COMPOSITION DRIFT IN BATCH m-/p-CRESOL CONDENSATION

A well-mixed reactor is charged with m- and p-cresol; formaldehyde may be charged at once or metered in. No free cresol enters or leaves after the start. Each free isomer is consumed irreversibly by a step of first order in that isomer. The rates per volume are km φ c_m and kp φ c_p, with constant km, kp > 0. The factor φ(t) ≥ 0 contains the dependence on formaldehyde and catalyst and is the same for both isomers.

Conventions: n_m and n_p are the amounts of free cresol, and u_m and u_p are these amounts divided by their initial values. The m-cresol conversion is X = 1 − u_m, and r = kp/km. Cresol that is no longer free is called bound, whether it sits in a methylol compound or in a chain. All compositions are mole fractions of m-cresol among the cresols counted.

PROBLEM 1. From rates to unreacted fractions

The volume V(t) changes while formaldehyde solution is added. Find u_m and u_p at time t for an arbitrary integrable factor φ(t).

Solution. The balance is written for amounts, because dilution changes concentrations but not amounts. With n_m = V c_m,

dn_m/dt = −V km φ c_m = −km φ n_m.

The volume has cancelled. The same step for p-cresol gives dn_p/dt = −kp φ n_p. Define the accumulated exposure to formaldehyde

Θ(t) = ∫₀ᵗ φ(t′) dt′.

Dividing each balance by its amount and integrating from 0 to t gives

u_m = exp(−km Θ),  u_p = exp(−kp Θ).

Formaldehyde is itself consumed, so φ depends on the course of the reaction. This does not affect the integration: along any given run φ is some function of time, and no property of it beyond integrability was used.

PROBLEM 2. Eliminating the feed history

Find the relation between u_p and u_m, and state what the formaldehyde feed can still influence.

Solution. The first result of Problem 1 gives Θ = −(ln u_m)/km. Inserting this in the second,

u_p = exp[(kp/km) ln u_m],

u_p = u_m^(kp/km) = u_m^r.

Neither t nor φ remains. All feed histories therefore follow one curve in the (u_m, u_p) plane, starting at (1, 1). The history sets the speed along the curve and, through the final value of Θ, the point at which the run stops.

The same relation survives a temperature change that multiplies km and kp by a common factor, since that factor can be absorbed into φ. A change of the ratio kp/km during the run violates the premise of constant r.

PROBLEM 3. Two feeds, one composition

Take a model with assumed ratio r = 0.4. In run A the factor is constant, φ = φ₀. In run B it rises as φ = φ₀t/τ. The assumed parameters are κ = km φ₀ = 0.0002 s⁻¹ and τ = 5000 s. Find the times at which X = 0.7, and compare u_p at those times.

Solution. Both runs must reach km Θ = Λ, where Λ = −ln(1 − X) = 1.20.

Run A: km Θ = κt, so t_A = Λ/κ = 6020 s.

Run B: km Θ = κt²/(2τ), so t_B = √(2τΛ/κ) = 7760 s.

The p-cresol fractions follow from u_p = exp(−r km Θ):

Run A: u_p = exp(−rκt_A) = 0.618.
Run B: u_p = exp[−rκt_B²/(2τ)] = 0.618.

Run B takes longer, yet it arrives at the same pair (u_m, u_p).

PROBLEM 4. Composition of the free cresol and of the newly bound cresol

Let f be the mole fraction of m-cresol in the feed. Find the mole fraction g in the free cresol and the mole fraction b in the cresol being bound at a given moment. For r < 1, find how both change during the run and when b equals f.

Solution. Per mole of cresol feed, f u_m of m-cresol and (1 − f)u_p of p-cresol are free. Hence

g = f u_m / [f u_m + (1 − f)u_m^r].

The isomers are being bound in the ratio of their rates, km n_m : kp n_p. The common factor φ cancels, and

b = f u_m / [f u_m + r(1 − f)u_m^r].

The direction of drift is clearest in the m-to-p ratios:

g/(1 − g) = [f/(1 − f)] u_m^(1−r),
b/(1 − b) = (1/r)[f/(1 − f)] u_m^(1−r).

For r < 1 the exponent 1 − r is positive. As u_m falls, both ratios fall, so g and b both decrease. The free cresol starts at g = f and becomes poorer in m-cresol. The newly bound cresol starts richer than the feed, at b₀ = f/[f + r(1 − f)].

Setting b = f in the second ratio gives u_m^(1−r) = r, so the crossing lies at

u_m* = r^(1/(1−r)).

Before this point the newly bound cresol is richer in m-cresol than the feed; after it, poorer. The crossing does not depend on f.

PROBLEM 5. Composition of all bound cresol

Find the mole fraction B of m-cresol in all cresol bound since the start. Show that for r < 1 it decreases during the run but stays above f at every incomplete conversion.

Solution. Per mole of cresol feed, the total bound amount is

Y = f(1 − u_m) + (1 − f)(1 − u_m^r),

and its m-cresol part is f(1 − u_m). Therefore

B = f(1 − u_m)/Y.

When Y grows by dY, the bound m-cresol grows by b dY. Thus d(YB) = b dY, which rearranges to

dB/dY = (b − B)/Y.

B is the average of b over all cresol bound so far. By Problem 4, b decreases throughout, so this average exceeds the current b. Hence dB/dY < 0.

For the comparison with f, note that 0 < u_m < 1 and r < 1 give u_m^r > u_m. The converted fraction of m-cresol, 1 − u_m, is then larger than that of p-cresol, 1 − u_m^r, and B > f follows. At the start (1 − u_m)/(1 − u_m^r) tends to 1/r, so B starts at b₀. As u_m → 0 both converted fractions tend to 1, and B tends to f.

All bound cresol stays richer in m-cresol than the feed during the run, while the newly bound cresol starts richer and ends poorer, and the free cresol becomes steadily poorer. The figure shows the three mole fractions B, b and g against the m-cresol conversion X, for a feed with f = 0.4 and the assumed ratio r = 0.4. The curve of b meets the feed line at X = 0.783, whereas B approaches that line only towards complete conversion.

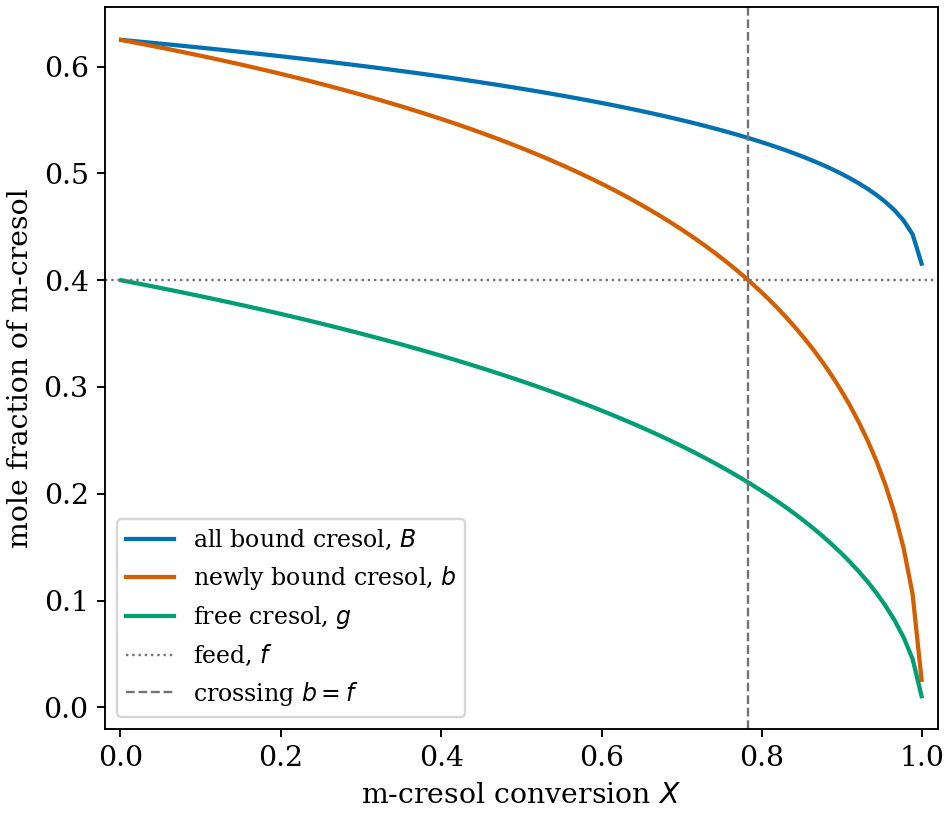

PROBLEM 6. A 40:60 feed at 70 percent m-cresol conversion

The molar m-/p-cresol feed ratio is 40:60, and X = 0.7. Keep the assumed ratio r = 0.4. Find the unreacted p-cresol fraction and the compositions of the free, newly bound and total bound cresol. Has the run passed the crossing of Problem 4?

Solution. The feed has f = 0.4, and u_m = 1 − X = 0.300. The power law gives

u_p = u_m^r = 0.618.

The p-cresol conversion is thus 38.2 percent. Per mole of total cresol feed, the amounts are:

Free m-cresol: f u_m = 0.120 mol
Free p-cresol: (1 − f)u_p = 0.371 mol
Bound m-cresol: f(1 − u_m) = 0.280 mol
Bound p-cresol: (1 − f)(1 − u_p) = 0.229 mol

The total bound amount is Y = 0.509 mol per mole of feed. The m-cresol mole fractions are:

Free cresol: g = 0.245
Newly bound cresol at the start: b₀ = 0.625
Newly bound cresol at this conversion: b = 0.447
All bound cresol: B = 0.550

The balance of m-cresol checks g and B for consistency: YB + (1 − Y)g = 0.400, which is the feed fraction f.

The crossing lies at u_m* = 0.217, or an m-cresol conversion of 78.3 percent. The run has not reached it, so the cresol being bound is still richer in m-cresol than the feed. Between the start and this conversion, b has nevertheless fallen by 0.178.

These numbers belong to the model with the assumed r. For any other constant ratio, the same feed and conversion give u_p = (1 − X)^(kp/km), and the formaldehyde feed history does not enter.